One-third and one-twelfth rules for distributed gate resistance

STUDENT: A gate finger has resistance R from end to end. If the signal enters at one end, why isn't the series resistance simply R?

LECTURER: Because the current thins out along the finger: at each point some of it leaves through the gate capacitance. Let me fix the premises, and then we can calculate how much that matters.

The finger runs from x = 0 to x = W along the transistor's width. Its metal has a uniform resistance r per unit width, and its capacitance is a uniform c per unit width. The totals are

R = rW,  C = cW.

The other plate of the capacitance is at ac ground for every x and has no resistance of its own. There is no inductance, no leakage, and no resistance in the contacts or feed lines. Signals are small and sinusoidal, with time factor e^(+jωt), ω > 0, and peak-value phasors. V(x) is the gate voltage, and I(x) is the current in the metal, positive towards increasing x.

STUDENT: This isn't one resistor in series with one capacitor. What does "equivalent series resistance" mean here?

LECTURER: It is the real part of the input impedance Z = V₀/I_in. V₀ is the voltage of the driving node, and I_in is the total current that node delivers. The low-frequency value is the limit of Re Z as ω → 0.

Now take a slice from x to x + dx. Ohm's law gives its voltage drop, and charge conservation gives the current lost to the capacitance:

dV/dx = −r I  (1)
dI/dx = −jωc V  (2)

Differentiate (1) and insert (2):

d²V/dx² = γ²V,  γ² = jωrc  (3)

STUDENT: Start with one driven end. What happens at the other?

LECTURER: It is open, so I(W) = 0, and by (1) the slope of V vanishes there. The general solution of (3) can be written as

V(x) = A cosh[γ(W − x)] + B sinh[γ(W − x)].

Its slope at x = W is −γB, so B = 0. The condition V(0) = V₀ then gives

V(x) = V₀ cosh[γ(W − x)] / cosh(γW).  (4)

STUDENT: You divided by cosh(γW). With complex γ, couldn't that be zero?

LECTURER: The zeros of cosh z lie at z = j(n + 1/2)π with integer n, where z² is real and negative. Here (γW)² = jωRC, which is imaginary and nonzero. The division is allowed.

From (1) and (4), the input current is

I(0) = −(1/r) dV/dx at x = 0
     = (γ/r) V₀ tanh(γW).

With θ = γW, so that θ² = jωRC, the impedance for one driven end is

Z₁ = V₀/I(0) = (r/γ) coth(γW) = R coth(θ)/θ.  (5)

STUDENT: I see a hyperbolic function, but no one-third.

LECTURER: Expand for small θ:

coth(θ)/θ = (1/θ²) · (1 + θ²/2 + θ⁴/24 + …) / (1 + θ²/6 + θ⁴/120 + …).

The reciprocal of the denominator is 1 − θ²/6 + 7θ⁴/360 + …. In the product, the coefficient of θ² is 1/2 − 1/6 = 1/3. The coefficient of θ⁴ is 1/24 − 1/12 + 7/360 = −1/45. Hence

coth(θ)/θ = 1/θ² + 1/3 − θ²/45 + O(θ⁴).  (6)

Multiply by R and use θ² = jωRC:

Z₁ = 1/(jωC) + R/3 − jωR²C/45 + R·O((ωRC)²).  (7)

The first and third terms are imaginary. Therefore

Re Z₁ → R/3 as ω → 0.

STUDENT: I still want to object. At low frequency the charge spreads evenly, so the average path from the driven end is W/2. Why isn't the answer R/2?

LECTURER: Because the series resistance measures dissipated power, and power goes with the square of the current. Let us do that calculation separately.

From (1) and (4),

I(x)/I(0) = sinh[θ(1 − x/W)] / sinh(θ) → 1 − x/W as ω → 0.

The capacitance dissipates nothing on average, so the power delivered at the input equals the heat produced in the metal:

(1/2)|I_in|² Re Z = (1/2) ∫₀ᵂ r |I(x)|² dx.  (8)

With I_in = I(0), this gives

Re Z₁ → r ∫₀ᵂ (1 − x/W)² dx = rW/3 = R/3.

Your R/2 is the integral of r(1 − x/W), with the current factor left unsquared.

STUDENT: Fine. Now connect both ends. That makes two entrances instead of one, so shouldn't R/3 just be halved to R/6?

LECTURER: There are two factors of one-half, and your count has one of them. Tie both ends to the same driving node through ideal leads, so that V(0) = V(W) = V₀. Write the general solution about the centre:

V(x) = A cosh[γ(x − W/2)] + B sinh[γ(x − W/2)].

Subtracting the two end conditions gives 2B sinh(γW/2) = 0.

STUDENT: And you will tell me that this hyperbolic sine isn't zero either?

LECTURER: Yes, for a similar reason. The zeros of sinh z lie at z = jnπ with integer n, where z² is zero or real and negative. Here (γW/2)² = jωRC/4 is imaginary and nonzero. So B = 0, and

V(x) = V₀ cosh[γ(x − W/2)] / cosh(γW/2).  (9)

The slope of V vanishes at x = W/2, so by (1) no metal current crosses the centre. Each half is therefore a finger driven from one end and open at the other, with resistance R/2 and capacitance C/2. Replace R by R/2 and C by C/2 in (7):

Z_half = 2/(jωC) + R/6 − jωR²C/360 + R·O((ωRC)²).

That is the first factor of one-half: each half has half the metal resistance. The two equal halves hang in parallel on the driving node, which brings the second:

Z₂ = Z_half/2
   = 1/(jωC) + R/12 − jωR²C/720 + R·O((ωRC)²).  (10)

Therefore

Re Z₂ → R/12 as ω → 0.

The same steps applied to (5) give the closed form

Z₂ = R coth(θ/2)/(2θ).  (11)

STUDENT: Does the power argument agree?

LECTURER: Half of I_in enters at each end. At low frequency the current falls linearly to zero at the centre and has the opposite direction beyond it:

I(x)/I_in → 1/2 − x/W.

Equation (8) then gives

Re Z₂ → r ∫₀ᵂ (1/2 − x/W)² dx = rW/12 = R/12.

Driving both ends thus divides the low-frequency series resistance by 4, while the total capacitance C in the leading term stays the same.

STUDENT: Let's see it for a tungsten-filled replacement gate, 1 µm wide and 20 nm long.

LECTURER: We treat it as a model metal line. The width is the path along the finger, and the length is one side of the metal's cross-section. I assume that the fill occupies the full gate length, with an assumed height h = 40 nm and an assumed effective resistivity ρ = 2 × 10⁻⁷ Ω m. For the capacitance per area I assume C_A = 2 µF/cm². The signal frequency is f = 100 GHz.

With L for the gate length,

R = ρW/(Lh) = 250 Ω
C = C_A·W·L = 0.400 fF
ωRC = 2πf·RC = 0.0628

The two rules give

one driven end:  R/3 = 83.3 Ω
both ends driven:  R/12 = 20.8 Ω

STUDENT: But 100 GHz isn't zero frequency. Are we entitled to use the limit?

LECTURER: We can check it with the closed forms. At this frequency, the real part of (5) differs from R/3 by a relative amount of 2.5 × 10⁻⁵, and the real part of (11) differs from R/12 by 1.6 × 10⁻⁶. For this model finger, the series resistance is therefore 83.3 Ω with one end driven and 20.8 Ω with both ends driven, to the three figures shown. These values belong to the model, since they rest on its assumed height and resistivity.

ωRC is the varied quantity in this plot of Re Z/R from the closed forms (5) and (11), and the two curves depend on no other parameter. Both still lie on their low-frequency values, 1/3 and 1/12, at the model finger's ωRC = 0.0628. Far above it they fall, and the curve for one driven end leaves its limit first.

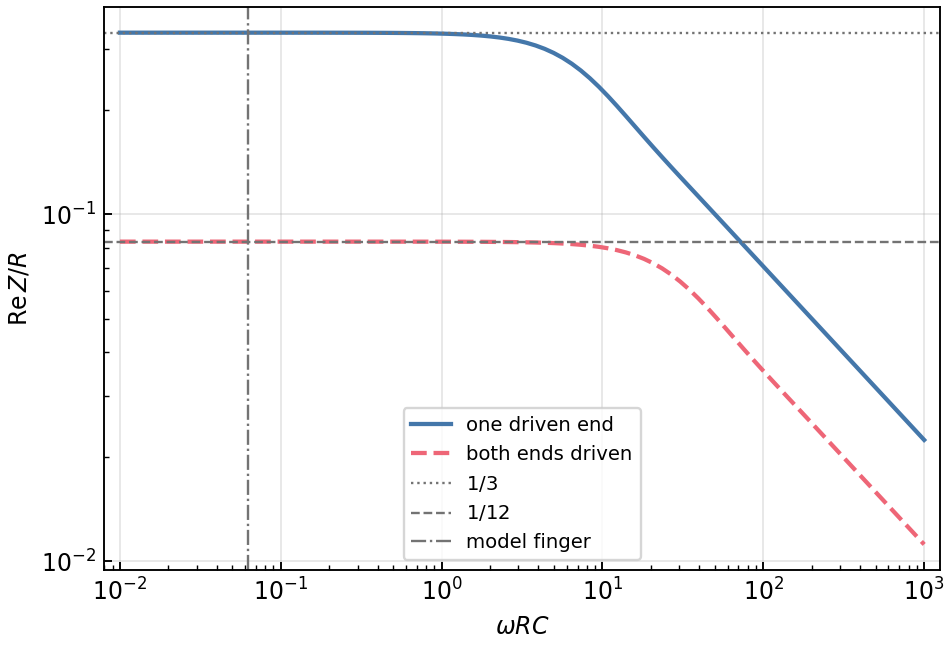

